Question: Which law governs molten metal entering an evacuated via, x ∝ t or x ∝ √t?

I want to drive molten tin into an evacuated blind via, 20 µm across and 200 µm deep, with an applied pressure of 1 MPa. If I balance the driving pressure against viscous drag alone, the depth grows as √t, and the speed is infinite at t = 0. If I balance it against inertia alone, the metal enters at a constant speed and drag never appears. Is there one formula for the depth x(t) that contains both laws? From which premises does it follow, and which law is nearer for this via?

Answer

One formula contains both. For a constant net driving pressure P > 0 and no trapped gas,

x² = (2P/(ρa)) [t − (1 − e^(−at))/a], with a = 8μ/(ρR²) and P = p_a + 2γ cos θ/R.

Here R is the via radius, p_a the applied pressure, ρ the density of the melt, μ its viscosity, γ its surface tension and θ its contact angle. The depth starts as x = t√(P/ρ) and tends to the square-root law x² = PR²t/(4μ). The derivation follows, then the numbers for a model melt in your via.

PREMISES AND CONVENTIONS

(a) The via is a straight circular cylinder of radius R and depth L, closed at the far end. The coordinate x(t) is the length of the liquid column, measured inward from the mouth, and U = dx/dt. The volume of the curved meniscus is not counted in x.

(b) The melt is an incompressible Newtonian liquid with constant ρ, μ and γ. It stays liquid during filling. Gravity is left out.

(c) The space ahead of the metal is at zero pressure and stays there. All pressures are absolute.

(d) The meniscus is a spherical cap with a constant contact angle θ, measured through the liquid. An acute angle means wetting and an obtuse angle means non-wetting.

(e) The reservoir is held at the constant pressure p_a. At the mouth, the pressure plus the axial momentum flux, both averaged over the cross-section, equals p_a. Viscous normal stresses at the mouth and at the meniscus are left out.

(f) At each instant the wall friction along the whole column is that of developed laminar flow with the same mean speed U.

(g) The via is empty at t = 0, and the metal enters at a finite speed. The product xU therefore tends to zero as t → 0.

STEP 1. THE DRIVING PRESSURE

At the contact line the cap meets the wall at angle θ, so the normal to the cap makes the angle θ with the radial direction of the via. A sphere of radius R_c therefore satisfies R_c cos θ = R, which gives R_c = R/cos θ for a wetting liquid.

The Young–Laplace law gives a pressure jump 2γ/R_c across a spherical surface, with the higher pressure on the concave side. For a wetting liquid the concave side faces the empty space. The liquid just behind the meniscus is then at the pressure

p_f = 0 − 2γ cos θ/R.

For a non-wetting liquid cos θ is negative, the concave side faces the liquid, and the same expression gives a positive p_f. One formula thus covers both cases.

The difference between the push at the mouth and the pressure at the front is

P = p_a − p_f = p_a + 2γ cos θ/R. (1)

All terms in (1) are constant by the premises, so P is constant. For a non-wetting melt, the condition P > 0 requires p_a > 2γ|cos θ|/R.

STEP 2. THE MOMENTUM BALANCE

Take as control volume all the liquid inside the via, from the mouth to the meniscus. Because the liquid is incompressible, the volume flow πR²U is the same through each cross-section of the column. The axial momentum per unit length is therefore ρπR²U, whatever the velocity profile, and the total axial momentum is

M = πR²ρxU.

M changes for three reasons.

• At the mouth, pressure and incoming momentum together contribute πR²p_a, by premise (e).

• At the front, the meniscus moves with the liquid, so no liquid crosses it. The pressure p_f acts on the projected area πR² and contributes −πR²p_f.

• Along the side, the wall exerts a drag −F.

Hence

d(πR²ρxU)/dt = πR²P − F. (2)

The mass of the column grows, so the derivative must act on the product xU. Written out, d(xU)/dt = x dU/dt + U². The term U² is the cost of bringing newly admitted liquid up to speed. It remains even when U is constant, and it sets the initial speed.

STEP 3. THE WALL FRICTION

In developed laminar flow the axial velocity u(r) obeys

(1/r) d(r du/dr)/dr = −G/μ,

where G > 0 is the pressure drop per unit length. One integration, with u regular on the axis, gives du/dr = −Gr/(2μ). A second, with no slip at r = R, gives

u = G(R² − r²)/(4μ).

The mean over the cross-section is

U = (1/(πR²)) ∫₀^R u 2πr dr = GR²/(8μ).

The shear stress on the wall is −μ du/dr at r = R, which equals GR/2. Eliminating G with G = 8μU/R² turns this into 4μU/R. The wetted wall area is 2πRx, so

F = (4μU/R)(2πRx) = 8πμxU. (3)

STEP 4. THE EQUATION OF MOTION

Insert (3) into (2) and divide by πR²ρ:

d(xU)/dt + a xU = P/ρ, with a = 8μ/(ρR²). (4)

The constant a has the dimension of an inverse time. Equation (4) is nonlinear in x but linear in the product

q = xU = x dx/dt = d(x²/2)/dt.

Both the inertia and the drag contain x and U through q alone, and this is what makes the problem solvable in closed form.

STEP 5. THE SOLUTION

In terms of q, equation (4) reads dq/dt + aq = P/ρ. Multiply by e^(at):

d(q e^(at))/dt = (P/ρ) e^(at).

Integrate from 0 to t, with q → 0 at the start by premise (g):

q e^(at) = (P/(ρa)) (e^(at) − 1),

so that

xU = (P/(ρa)) (1 − e^(−at)). (5)

The left side is d(x²/2)/dt. Integrate once more, with x(0) = 0:

x²/2 = (P/(ρa)) [t − (1 − e^(−at))/a].

Multiplication by 2 gives the result:

x² = (2P/(ρa)) [t − (1 − e^(−at))/a]. (6)

It holds from t = 0 until x = L. The positive root is taken, since x is a length. No initial speed was prescribed beyond its being finite, so its value has to come out of (6).

STEP 6. THE TWO LIMITS

Let s = at and f(s) = s − 1 + e^(−s). Then

x² = (2P/(ρa²)) f(s). (7)

Since f′(s) = 1 − e^(−s) is positive for s > 0, the metal advances without stopping or turning back.

Short times. The series of the exponential gives f = s²/2 − s³/6 + …, so for s → 0

x² → (2P/(ρa²)) (a²t²/2) = Pt²/ρ, or x → t√(P/ρ). (8)

The viscosity has cancelled. The metal enters with the finite speed v = √(P/ρ), which removes the infinite speed of the purely viscous law.

Long times. For s → ∞ the ratio f/s tends to 1, so

x² → 2Pt/(ρa) = PR²t/(4μ) (9)

in the sense that the ratio of the two sides tends to 1. Now the density has cancelled.

Both laws lie above the curve (6). First, f″ = e^(−s) < 1 for s > 0, and f and f′ vanish at s = 0. Two integrations give f < s²/2. Second, e^(−s) < 1 gives f < s. At a given time the depth is therefore smaller than either limiting law predicts. At a given depth the time is longer than either predicts.

This settles how to compare the two estimates: the law that predicts the longer time for a given depth is the nearer one.

STEP 7. THE CROSSOVER

The limiting laws intersect where Pt²/ρ = 2Pt/(ρa), that is, at

t_c = 2/a = ρR²/(4μ), x_c = 2v/a. (10)

At t_c formula (6) gives x/x_c = √((1 + e^(−2))/2) = 0.753.

The passage can be followed through the local exponent n = d(ln x)/d(ln t). A law x ∝ tⁿ has this n as its constant exponent. From (7),

n = s f′/(2f) = s(1 − e^(−s)) / (2(s − 1 + e^(−s))). (11)

The series in Step 6 gives n → 1 for s → 0, and n → 1/2 for s → ∞. In between, n stays between these values, and one inequality proves both bounds. For s > 0, e^s > 1 + s, hence

1 − (1 + s)e^(−s) > 0. (12)

The condition n > 1/2 is s(1 − e^(−s)) > s − 1 + e^(−s), which rearranges into (12). The condition n < 1 is g(s) > 0 with g = s − 2 + (s + 2)e^(−s). Here g(0) = 0, and g′ is the left side of (12), so g is positive for s > 0. At the crossing time s = 2, expression (11) reduces to n = tanh 1 = 0.762.

STEP 8. WHERE THE PUSH GOES

Integrate (4) over time without solving it. Since ∫ xU dt = x²/2,

Pt = ρxU + 4μx²/R². (13)

The left side is the impulse delivered per unit area. The first term on the right is the momentum now in the column, and the second is the impulse taken by the wall. The wall's share is thus

φ = 4μx²/(R²Pt). (14)

It tends to 0 in the inertial limit and to 1 in the viscous limit, by (8) and (9).

An energy balance shows what premise (e) says about the mouth. Count the kinetic energy per unit area with the mean speed, as ρxU²/2. The product rule gives

d(ρxU²/2)/dt = U d(ρxU)/dt − ρU³/2,

and with (4) this becomes

d(ρxU²/2)/dt = PU − ρU³/2 − 8μxU²/R². (15)

The last term is the power spent on wall friction. The term ρU³/2 is a loss at the entrance. In the inertial limit U² = P/ρ, so this loss takes half of the supplied power PU and the other half becomes kinetic energy.

The initial speed depends on this premise. Suppose that the liquid crosses the mouth with uniform velocity and that the mean pressure there is p_a − ζρU²/2, with a constant ζ > 0. The incoming momentum flux is ρU², and the balance becomes

ρx dU/dt = P − ζρU²/2 − 8μxU/R².

At the start x → 0; if x dU/dt → 0 as well, the speed is √(2P/(ζρ)). The choice ζ = 2 reproduces premise (e) and v = √(P/ρ). A loss-free entrance obeying the steady Bernoulli law has ζ = 1 and an initial speed larger by the factor √2. Formula (6) belongs to ζ = 2.

STEP 9. THE FILL TIME

Set x = L in (7) and define the dimensionless number

Λ = ρa²L²/(2P). (16)

The scaled fill time s_f = a t_f solves

s_f − 1 + e^(−s_f) = Λ. (17)

To solve it, put w = s_f − 1 − Λ. Then (17) says w = −e^(−s_f) = −e^(−1−Λ) e^(−w), or

w e^w = −e^(−1−Λ).

This is the defining equation of the Lambert function W. Since w = −e^(−s_f) lies between −1 and 0, the principal branch W₀ applies:

t_f = (1/a) [1 + Λ + W₀(−e^(−1−Λ))]. (18)

The limiting laws give the two estimates

t_in = L√(ρ/P) and t_vis = 4μL²/(PR²) = Λ/a. (19)

By Step 6, t_f exceeds both.

STEP 10. WHAT THE FRICTION PREMISE DEMANDS

Premise (f) uses a parabolic profile, and a profile needs time to become parabolic. A reference problem gives the time scale: liquid in a long tube under a constant pressure gradient, with an axially uniform flow. Let w(r,t) now denote the departure of the velocity from the final parabola. It obeys

ρ ∂w/∂t = (μ/r) ∂(r ∂w/∂r)/∂r, with w = 0 at r = R.

The solutions that are regular on the axis and decay exponentially are J₀(jr/R) e^(−kt), with J₀(j) = 0 and k = j²μ/(ρR²). The smallest positive zero, j₁ = 2.405, gives the slowest decay:

k₁ = j₁²μ/(ρR²) = (j₁²/8) a = 0.723 a. (20)

The profile in this problem relaxes at a rate proportional to a, the same constant that governs the crossover. When at is small, the parabola is therefore an imposed closure for the drag and does not follow from the start-up of the flow.

NUMERICAL ILLUSTRATION

The given data are the via diameter 2R = 20 µm, the depth L = 200 µm and the applied pressure p_a = 1 MPa. A model melt stands in for the tin. Its parameters are assumed: density ρ = 7000 kg/m³, viscosity μ = 0.002 Pa·s, surface tension γ = 0.5 N/m and contact angle θ = 130°. The results below belong to this model melt under premises (a) to (g).

Driving pressure. The capillary term is 2γ cos θ/R = −64.3 kPa. It opposes the filling, because the assumed angle is obtuse. Equation (1) gives P = 0.936 MPa, which is positive, so the metal enters.

Rate and speed. The damping rate is a = 2.29 × 10⁴ s⁻¹, so 1/a = 43.8 µs. The initial speed is v = √(P/ρ) = 11.6 m/s.

Crossover. Equation (10) gives t_c = 87.5 µs and x_c = 1010 µm. The via is shallower than x_c, and the metal reaches the bottom before t_c.

Fill time. Equation (16) gives Λ = 0.0782, and (18) gives a t_f = 0.423 and

t_f = 18.5 µs.

The two estimates in (19) are

inertial law: t_in = 17.3 µs
viscous law: t_vis = 3.42 µs

Both are shorter than t_f, as Step 6 requires. The inertial law gives the longer time and is the nearer one for this via. The fill time from (18) is 5.41 times the one that the square-root law predicts.

Step 7 is drawn here for the model melt as depth against time on logarithmic axes, with the via diameter of 20 µm and P = 0.936 MPa held fixed; above the line x = L the curves stand for a deeper via. Formula (6) stays below both limiting laws and passes from the inertial one to the viscous one around their intersection at t_c = 87.5 µs. It reaches L = 200 µm before that crossover, where it is still close to the inertial law.

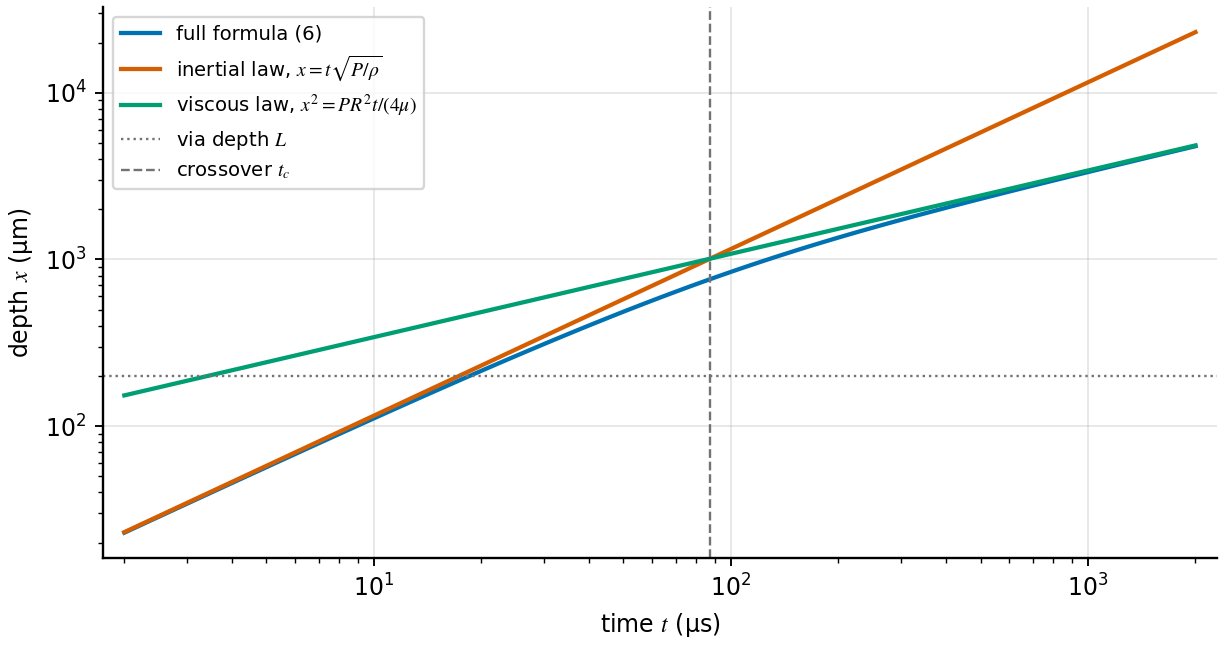

State at the bottom. When the metal arrives, its speed from (5) is 10.1 m/s, and the local exponent from (11) is n = 0.934. By (14), the wall has taken the fraction φ = 0.185 of the delivered impulse. The rest is momentum of the column.

Friction premise. At the fill time k₁t_f = 0.306, so in the reference problem of Step 10 the slowest departure from the parabola still has 73.6 % of its initial amplitude. The parabolic drag is thus imposed here, and t_f is the fill time under that closure. Within the model, your via fills on the inertial side of the crossover: at t_f the law x = t√(P/ρ) overshoots the depth by 7.05 %.